# Openings for a spin source

**Need.** A dipole rotating about $z$ sits at the centre of a large absorbing shell. Cut openings, centred on the $z$ axis, so that at least 50% of the photons escape and the escaping photons carry an average spin of at least $0.70\,\hbar$ along $+z$. Choose the number of openings and their half-angle $\alpha$, measured from the axis.

The figure shows single-photon emission into free space, calculated for weak coupling between dipole and field. We neglect diffraction at the edges of the openings.

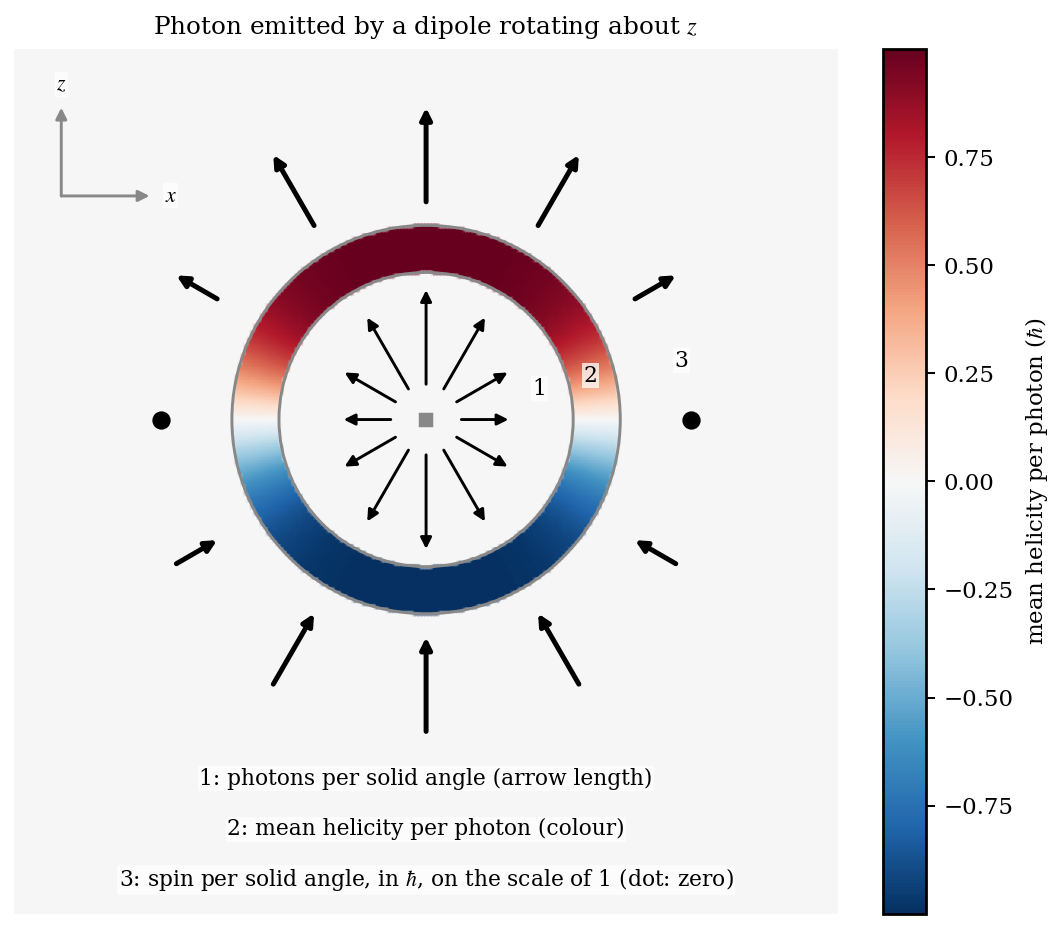

**Step 1: where the photons go.** Compare a vertical arrow of set 1 with a horizontal one. Their length ratio fixes the number $a$ in the photon density $1+a\cos^2\vartheta$, where $\vartheta$ is the angle from $+z$. The poles are the best places to cut.

**Step 2: which handedness they have.** Ring 2 gives the helicity, the spin along the photon's own direction of travel. The colours at the two poles show that equal openings there would let out a mixture with zero average helicity.

**Step 3: which way the spin points.** Spin is a vector: helicity times the direction of travel. Find the arrow of set 3 directly below the source and note where its head is. That direction decides the number of openings: **two, one at each pole**. The second doubles the photon count and leaves the average spin along $z$ unchanged.

**Step 4: how wide to cut.** Follow set 3 from the top to the arrow $60^\circ$ away. It is half as long as the top one, and it is tilted, so its upward part is only a quarter. Wide openings therefore gain photons but dilute the spin. The upward spin density is $2\hbar\cos^2\vartheta$, on the same scale as the photon density.

Integrate both densities over the openings, using equal steps of $\cos\vartheta$ for equal solid angles. With $\mu=\cos\alpha$, the escaping fraction $P$ and the average spin $s$ are

$$P=\frac{4-3\mu-\mu^3}{4},\qquad s=\hbar\,\frac{2(1-\mu^3)}{4-3\mu-\mu^3}.$$

The photon requirement needs $\alpha\ge53.4^\circ$; the spin requirement needs $\alpha\le64.5^\circ$.

**Choice: two openings with $\alpha=60^\circ$.** Here $\mu=0.5$, so

$$P=\frac{2.375}{4}=59.4\%,\qquad s=\frac{1.75}{2.375}\,\hbar=0.737\,\hbar.$$

| | Required | Obtained | Margin |
|---|---:|---:|---:|
| Escaping photons | 50% | 59.4% | 9.4 points |
| Average spin along $z$ | $0.70\,\hbar$ | $0.737\,\hbar$ | $0.037\,\hbar$ |

The half-angle may be $6.6^\circ$ too small or $4.5^\circ$ too large before a requirement fails. A single opening would have to span the whole upper hemisphere to release half the photons, and their average spin would then be only $0.50\,\hbar$.